# How far can a flash search line count when its cells vary together?

## The model and the criterion

A flash search array compares a query with a stored binary word on a match line. In the model used here, each mismatching bit switches on one flash transistor, each matching bit carries zero current, and the line is held at a fixed voltage so that the currents add. At Hamming distance $d$, the number of mismatching bits, the line carries

$$J_d=\sum_{i=1}^{d} I_i .$$

Each $I_i$ has mean $I_0$ and standard deviation $sI_0$. Averages refer to an ensemble of lines, all read against the same fixed reference currents. The word has at least $d+1$ bits.

The mean of $J_d$ is $dI_0$, and we write $\sigma_d$ for its standard deviation. Call the distances $d$ and $d+1$ *resolved* if a reference current fits between their means with at least $z$ standard deviations to spare on each side:

$$dI_0+z\sigma_d\le (d+1)I_0-z\sigma_{d+1}.$$

With the scaled variance $W(d)=\sigma_d^2/(sI_0)^2$ and $A=1/(zs)$, this reads

$$\sqrt{W(d)}+\sqrt{W(d+1)}\le A. \tag{1}$$

> **Predict.** Has any step so far required the cell currents to be independent?

## Where independence enters

None has, because means add whether or not the terms are independent. The assumption enters when we evaluate the variance:

$$\sigma_d^2=d\,s^2I_0^2+\sum_{i\ne j}\operatorname{Cov}(I_i,I_j). \tag{2}$$

Independence removes the $d(d-1)$ covariance terms and leaves $W(d)=d$.

Treat $d$ as a real variable and let $D_0$ be the value at which (1) becomes an equality. The two square roots then have sum $A$, and their squares differ by 1, so the roots themselves differ by $1/A$. Subtracting the difference from the sum gives $2\sqrt{D_0}=A-1/A$. The left side of (1) rises steadily from 1 at $d=0$. For $A\ge1$, therefore, the pair is resolved if and only if

$$d\le D_0=\frac14\left(A-\frac1A\right)^2. \tag{3}$$

For $A<1$ no pair is resolved. From here on we take $A>1$.

## Letting the cells share a fluctuation

Assume that the current of a conducting cell is linear in its threshold shift $\delta V_i$:

$$I_i=I_0\left(1-\frac{\delta V_i}{V_{\rm ov}}\right),\qquad \delta V_i=v+u_i .$$

Here $V_{\rm ov}$ is the mean gate overdrive, $v$ is a shift common to the cells of one line, and $u_i$ belongs to cell $i$. The shifts $v,u_1,u_2,\dots$ are mutually independent with zero mean. The standard deviation is $\tau_c$ for $v$ and $\tau_u$ for each $u_i$.

The total threshold spread is $\tau=\sqrt{\tau_c^2+\tau_u^2}$, so $s=\tau/V_{\rm ov}$. Two different cells have the term $v$ in common, which gives

$$\operatorname{Cov}(I_i,I_j)=\rho\,s^2I_0^2,\qquad \rho=\frac{\tau_c^2}{\tau^2},\qquad 0\le\rho\le1 .$$

We hold $\tau$ fixed while varying $\rho$. The mean and variance of a single cell then stay the same, and so does $A$.

> **Predict.** Is the fractional change in the line variance of order $\rho$, or does it grow with the distance? Count the terms in (2).

There are $d$ variance terms and $d(d-1)$ covariance terms, so

$$W(d)=d+\rho\,d(d-1). \tag{4}$$

The fractional change is $\rho(d-1)$, which grows with distance.

## The new boundary

Written as $(1-\rho)d+\rho d^2$, the function $W$ is seen to increase without bound for $d\ge0$, with $W(0)=0$ and $W(1)=1$. Condition (1) thus has a single boundary $D>0$, and the resolved pairs are those with $d\le D$.

> **Predict.** The sum of the two square roots at the boundary is still $A$. What is their difference now?

Equation (4) gives $W(D+1)-W(D)=1+2\rho D$, so the difference is $(1+2\rho D)/A$. Subtracting it from the sum and multiplying by $A$ yields

$$2\sqrt{W(D)}\,A=A^2-1-2\rho D .$$

Square both sides:

$$4\left[(1-\rho)D+\rho D^2\right]A^2=(A^2-1)^2-4\rho(A^2-1)D+4\rho^2D^2 .$$

The terms in $\rho A^2D$ cancel, and the rest collects into

$$4(A^2-\rho)(D+\rho D^2)=(A^2-1)^2 .$$

Since $(A^2-1)^2/4=A^2D_0$, we obtain

$$D+\rho D^2=K,\qquad K=\frac{D_0}{1-\rho/A^2}. \tag{5}$$

The left side rises from zero as $D$ increases from zero, so (5) has one positive root, which must be the boundary:

$$D=\frac{2}{1+\sqrt{1+4\rho K}}\,K. \tag{6}$$

At $\rho=0$ this returns $D_0$. At $\rho=1$ we have $W(d)=d^2$, and (1) becomes $2d+1\le A$. The resulting boundary $(A-1)/2$ also satisfies (5).

## The first correction

> **Predict.** Put $D=D_0+\rho D_1+O(\rho^2)$ into (5). Which side supplies the term that lowers the boundary?

The left side becomes $D_0+\rho(D_1+D_0^2)$ to first order, and the right side becomes $D_0+\rho D_0/A^2$. The lowering term $-D_0^2$ in $D_1$ therefore comes from the left:

$$\boxed{D=D_0-\rho D_0\left(D_0-\frac1{A^2}\right)+O(\rho^2)} \tag{7}$$

The correction is negative whenever $D_0\ge1$, because $1/A^2<1$. Its fractional size is $\rho(D_0-1/A^2)$. For large $D_0$, neglecting the correlation thus requires $\rho D_0\ll1$, a stronger condition than $\rho\ll1$.

The remainder follows from (5) as well. Substitute $D=K-\rho D^2$ and subtract the linear estimate:

$$D-(D_0+\rho D_1)=\rho\,(D_0^2-D^2)+\frac{\rho^2D_0}{A^2(A^2-\rho)}. \tag{8}$$

Both terms are positive when $\rho>0$ and $D<D_0$. Whenever correlation lowers the boundary, the first correction overstates the loss.

## The size in a two-sigma search

Take $z=2$ and a spread of 10 percent. Then $A=5$ and $D_0=5.76$. With independent cells, the last resolved pair is $d=5$ against $d=6$. The coefficient of the first correction is $D_1=-32.9$.

Assume a model overdrive of 1 V, which makes $\tau=100$ mV. Assume also three trial values of the shared spread $\tau_c$: 10, 20 and 30 mV.

> **Predict.** The first trial value makes 1 percent of each cell's variance common to the line. By what percentage does the boundary move?

Equation (7) gives a shift of −0.329, a loss of 5.7 percent. The closed form (6) gives −0.296, a loss of 5.1 percent.

The table collects the model's results. Its last column is the largest $z$ that (1) allows for the pair $n,n+1$, where $n=\lfloor D_0\rfloor$:

$$z_n=\frac{1}{s\left[\sqrt{W(n)}+\sqrt{W(n+1)}\right]}.$$

| $\tau_c$ (mV) | $\rho$ | Correction $\rho D_1$ | $D_0+\rho D_1$ | $D$ from (6) | $\lfloor D\rfloor$ | $z_n$ |
|---|---|---|---|---|---|---|
| 0 | 0 | 0 | 5.76 | 5.76 | 5 | 2.13 |
| 10 | 0.0100 | −0.329 | 5.43 | 5.46 | 5 | 2.09 |
| 20 | 0.0400 | −1.32 | 4.44 | 4.83 | 4 | 1.96 |
| 30 | 0.0900 | −2.97 | 2.79 | 4.20 | 4 | 1.80 |

At 10 mV the boundary moves without crossing an integer, so the same pairs remain resolved. At 20 mV one pair is lost, and the linear estimate and the closed form agree on that count. At 30 mV, where $\rho D_0=0.52$, the linear estimate rejects pairs that (6) shows to be resolved.

## When the last pair is lost

> **Predict.** Which equation gives the largest correlation that the pair $n,n+1$ can tolerate?

By (4), the left side of (1) at $d=n$ increases with $\rho$, so the pair survives until the boundary reaches $n$. Setting $D=n$ in (5) gives

$$n^2\rho^2-n(nA^2-1)\rho+A^2(D_0-n)=0 .$$

In this setting the larger root exceeds 1, and the admissible one is

$$\rho_*=\frac{nA^2-1-\sqrt{(nA^2-1)^2-4(D_0-n)A^2}}{2n}=0.0307.$$

The first correction alone gives the smaller value $(D_0-n)/|D_1|=0.0231$, as the sign of (8) requires.

Setting $D=n$ amounts to finding where the boundary, plotted against $\rho$ at fixed $z=2$ and a total spread of 10 percent, crosses the level $n=5$. The closed form (6) and the linear estimate (7) leave $D_0=5.76$ with the same slope, but the closed form flattens and reaches this level only at $\rho_*$, after the straight line has crossed it. The gap between the two curves is the remainder (8), which widens as $\rho$ grows.

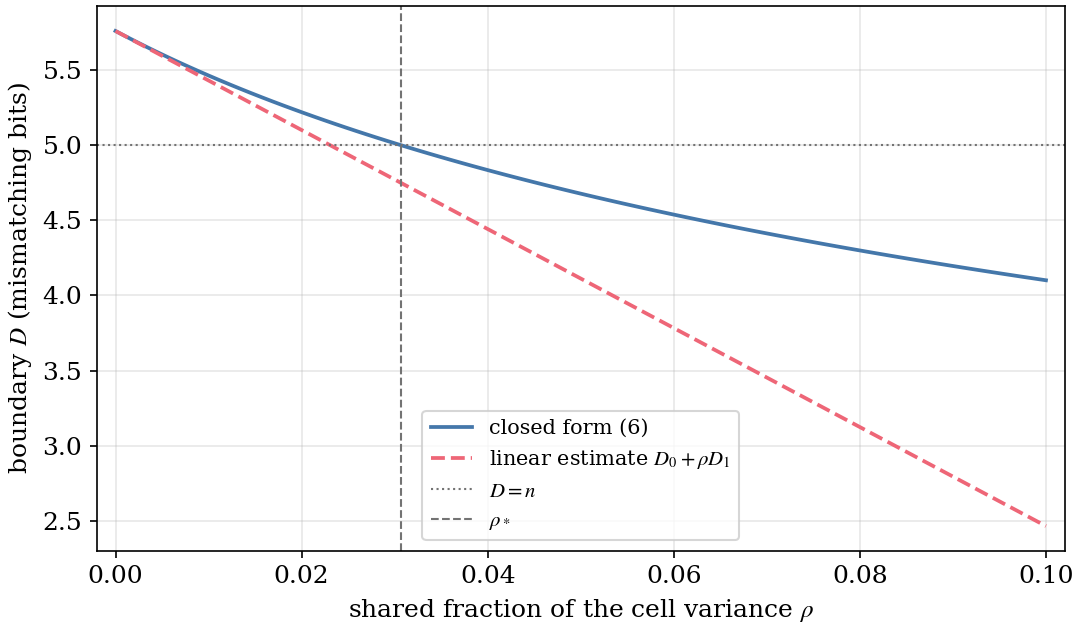

With zero off current, equal correlation between all cells of a line and fixed references, the model therefore resolves distance 5 from 6 as long as the shared part of the cell variance is at most 3.07 percent. At the assumed overdrive, this is a common threshold spread of $\tau\sqrt{\rho_*}=17.5$ mV within the total of 100 mV.